## Dopant transfer through a segregating interface: limits and scaling

Antimony diffuses from relaxed SiGe (layer 1, $x<0$) into tensile Si (layer 2, $x>0$). The premises are constant diffusivities $D_1$ and $D_2$, a sharp interface at rest, no chemical reaction of the dopant, and local equilibrium at the interface. Layer 1 starts at concentration $C_0$ and layer 2 starts empty. The segregation coefficient is defined by

$$C_1(0,t)=m\,C_2(0,t),$$

so $m<1$ favours Si. The flux $J=-D_i\,\partial C_i/\partial x$ is continuous at $x=0$ and positive towards Si. Both layers are first taken as half-spaces. A finite Si thickness enters later.

### Dimensional analysis

The data $C_0,D_1,D_2,m,t$ contain two independent dimensionless groups, $m$ and $D_2/D_1$. Hence $C_2(0,t)/C_0$ depends on these two groups and is constant in time. The transferred dose $Q$, in atoms per area, has the form $C_0\sqrt{D_1t}$ times a function of the same groups.

Rescaling merges the two groups into one. Set $\xi=x/\sqrt{D_it}$ in layer $i$, $u_1=C_1/C_0$ and $u_2=mC_2/C_0$. Both layers then obey $u''=-\tfrac12\xi u'$, with $u_1(-\infty)=1$ and $u_2(\infty)=0$. The interface conditions become

$$u_1(0)=u_2(0),\qquad p\,u_1'(0)=u_2'(0),\qquad p=m\sqrt{D_1/D_2}.$$

The functions $u_1=1-a\,\mathrm{erfc}(-\xi/2)$ and $u_2=b\,\mathrm{erfc}(\xi/2)$ satisfy the equations and the far conditions. The interface requires $1-a=b$ and $pa=b$, so $a=1/(1+p)$ and $b=p/(1+p)$. In the original variables,

$$C_2(0,t)=\frac{C_0\sqrt{D_1}}{\sqrt{D_2}+m\sqrt{D_1}},\qquad C_1(0,t)=\frac{p}{1+p}\,C_0 .$$

The flux at the interface is $J=C_2(0)\sqrt{D_2/(\pi t)}$. Its time integral is the dose,

$$Q=2C_2(0)\sqrt{\frac{D_2t}{\pi}}=\frac{2C_0}{1+p}\sqrt{\frac{D_1t}{\pi}} .$$

### Supply and uptake

Define two limiting doses:

$$Q_S=2C_0\sqrt{\frac{D_1t}{\pi}},\qquad Q_U=\frac{2C_0}{m}\sqrt{\frac{D_2t}{\pi}},\qquad \frac{Q_S}{Q_U}=p .$$

The result then reads

$$\frac1Q=\frac1{Q_S}+\frac1{Q_U}.$$

For $p\ll1$, supply from SiGe limits the transfer:

$$Q=Q_S(1-p+O(p^2)),\qquad C_2(0)=C_0\sqrt{D_1/D_2}\,(1-p+O(p^2)).$$

For $p\gg1$, uptake by Si limits it:

$$Q=Q_U(1-p^{-1}+O(p^{-2})),\qquad C_2(0)=\frac{C_0}{m}(1-p^{-1}+O(p^{-2})).$$

The two leading forms cross at $p=1$, where each is twice the dose. Varying one parameter with the others fixed gives these regimes:

| Parameter | Crossover | Well below it | Well above it |
|---|---|---|---|
| $m$ | $m^*=\sqrt{D_2/D_1}$ | $Q_S(1-m/m^*)$ | $Q_U(1-m^*/m)$ |
| $D_1$ | $D_1^*=D_2/m^2$ | $Q_S(1-\sqrt{D_1/D_1^*})$ | $Q_U(1-\sqrt{D_1^*/D_1})$ |
| $D_2$ | $D_2^*=m^2D_1$ | $Q_U(1-\sqrt{D_2/D_2^*})$ | $Q_S(1-\sqrt{D_2^*/D_2})$ |

Logarithmic derivatives give the local exponents between these limits:

$$\frac{\partial\ln Q}{\partial\ln D_1}=\frac{1}{2(1+p)},\qquad
\frac{\partial\ln Q}{\partial\ln D_2}=\frac{p}{2(1+p)},\qquad
\frac{\partial\ln Q}{\partial\ln m}=-\frac{p}{1+p}.$$

The two diffusivity exponents add to $1/2$, because $Q$ depends on time through $D_1t$ and $D_2t$. In $C_0$ the dose is linear, and in $t$ it follows $\sqrt t$. Neither variable has a crossover while both layers are half-spaces.

### Time crossover from a finite Si layer

Let the Si layer end at a sealed surface, $x=L$, while SiGe remains a half-space. A new group appears,

$$z=\frac{L}{\sqrt{D_2t}} .$$

With Laplace variable $s$ and $y=L\sqrt{s/D_2}$, the diffusion equations give

$$\hat C_1(0)=\frac{C_0}{s}-\frac{\hat J}{\sqrt{D_1s}},\qquad
\hat C_2(0)=\frac{\hat J\coth y}{\sqrt{D_2s}} .$$

Inserting these into $\hat C_1(0)=m\hat C_2(0)$ and using $\hat Q=\hat J/s$ yields

$$\hat Q=\frac{C_0\sqrt{D_1}}{s^{3/2}(1+p\coth y)} .$$

Expansion in powers of $e^{-2y}$ and inversion term by term give

$$Q_L=Q\left[1-\frac{2p}{1+p}\sum_{n=1}^{\infty}\left(\frac{1-p}{1+p}\right)^{n-1}g(nz)\right],$$

$$g(z)=e^{-z^2}-\sqrt\pi\,z\,\mathrm{erfc}\,z .$$

**Early times, $z\gg1$.** Here $g(z)\simeq e^{-z^2}/(2z^2)$, and the term $n=1$ dominates:

$$Q_L\simeq Q\left[1-\frac{p}{1+p}\,\frac{e^{-z^2}}{z^2}\right].$$

The correction from the far surface is exponentially small.

**Late times, $z\ll1$ and $z\ll p$.** For small $s$, $\coth y\simeq1/y$, and the transform becomes

$$\hat Q\simeq\frac{C_0L}{m}\left[\frac1s-\frac{L}{p\sqrt{D_2s}}\right].$$

Inversion gives

$$Q_L\simeq\frac{C_0L}{m}\left[1-\frac{z}{p\sqrt\pi}\right].$$

The layer fills to the equilibrium concentration $C_0/m$, with a deficit that decays as $t^{-1/2}$.

The early law $Q\propto\sqrt t$ meets the plateau $C_0L/m$ at

$$t^*=\frac{\pi L^2}{4D_2}\left(\frac{1+p}{p}\right)^2 .$$

For $p\gg1$ this tends to $\pi L^2/(4D_2)$, with leading correction factor $1+2/p$. For $p\ll1$ it tends to $\pi L^2/(4m^2D_1)$, with factor $1+2p$. Thus $t^*$ scales as $L^2$ in both regimes, but the controlling diffusivity changes from $D_2$ to $D_1$.

### Numbers for a model SiGe/Si stack

Take an isothermal anneal with assumed antimony diffusivities $D_1=$ 6 × 10⁻¹⁶ cm²/s in relaxed SiGe and $D_2=$ 5 × 10⁻¹⁷ cm²/s in tensile Si, and an assumed segregation coefficient $m=$ 0.8. The given initial concentration is $C_0=$ 10¹⁸ cm⁻³, and the given Si thickness is $L=$ 10 nm. The results below belong to this model.

The control group is $p=$ 2.77, on the uptake-limited side of the crossover. With the other parameters fixed, the crossovers lie at

- $m^*=$ 0.289;
- $D_1^*=$ 7.81 × 10⁻¹⁷ cm²/s;
- $D_2^*=$ 3.84 × 10⁻¹⁶ cm²/s.

While the half-space solution applies, the Si side of the interface stays at 9.19 × 10¹⁷ cm⁻³ and the SiGe side at 7.35 × 10¹⁷ cm⁻³.

The leading form $Q_U$ exceeds $Q$ by the fraction $1/p$, here 36.1 %. With its first correction, $Q_U(1-1/p)=Q(1-1/p^2)$, which lies 13.0 % below $Q$.

The time crossover is $t^*=$ 2.91 × 10⁴ s, and the plateau dose is $C_0L/m=$ 1.25 × 10¹² cm⁻². The half-space dose $Q$ and the finite-layer dose $Q_L$ compare as follows:

| $t$ (s) | $z$ | $Q$ (cm⁻²) | $Q_L$ (cm⁻²) | $Q_L/(C_0L/m)$ |
|---|---|---|---|---|
| 1000 | 4.47 | 2.32 × 10¹¹ | 2.32 × 10¹¹ | 0.185 |
| 30000 | 0.816 | 1.27 × 10¹² | 9.89 × 10¹¹ | 0.792 |
| 1000000 | 0.141 | 7.33 × 10¹² | 1.21 × 10¹² | 0.971 |

At the first time the far surface lowers the dose by a fraction of 7.1 × 10⁻¹¹, so the half-space law describes the transfer. At the last time the half-space law exceeds the plateau, while the finite layer approaches it from below. The late-time formula gives a filled fraction of 0.971 there.

Anneal time $t$ is varied in the plot of $Q$ and $Q_L$, with $D_1=$ 6 × 10⁻¹⁶ cm²/s, $D_2=$ 5 × 10⁻¹⁷ cm²/s, $m=$ 0.8, $C_0=$ 10¹⁸ cm⁻³ and $L=$ 10 nm held fixed. The two doses coincide at early times, and the half-space line crosses the plateau $C_0L/m$ at $t^*$. The finite-layer dose already lies below that line at the crossing and then approaches the plateau gradually from below.

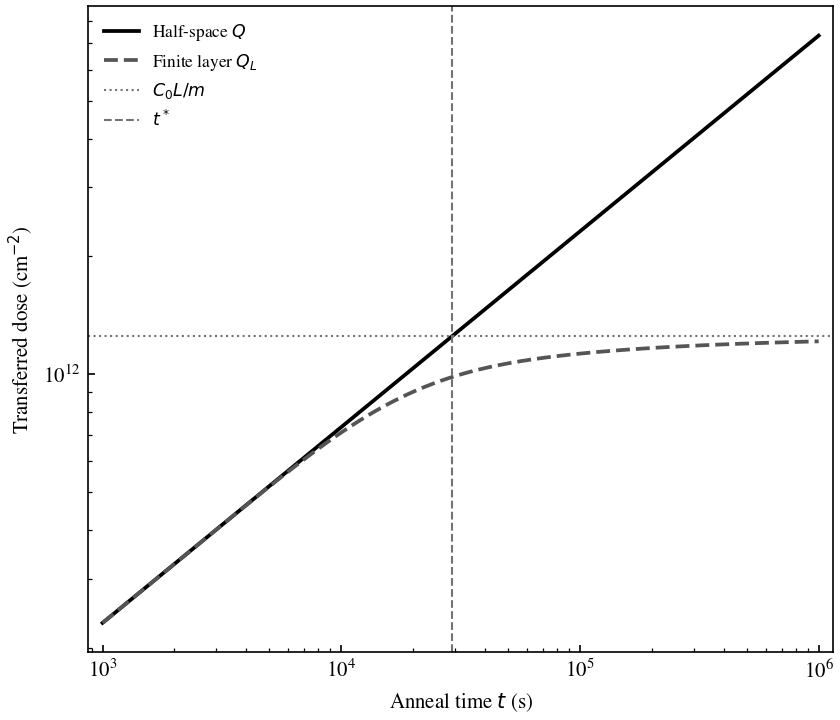

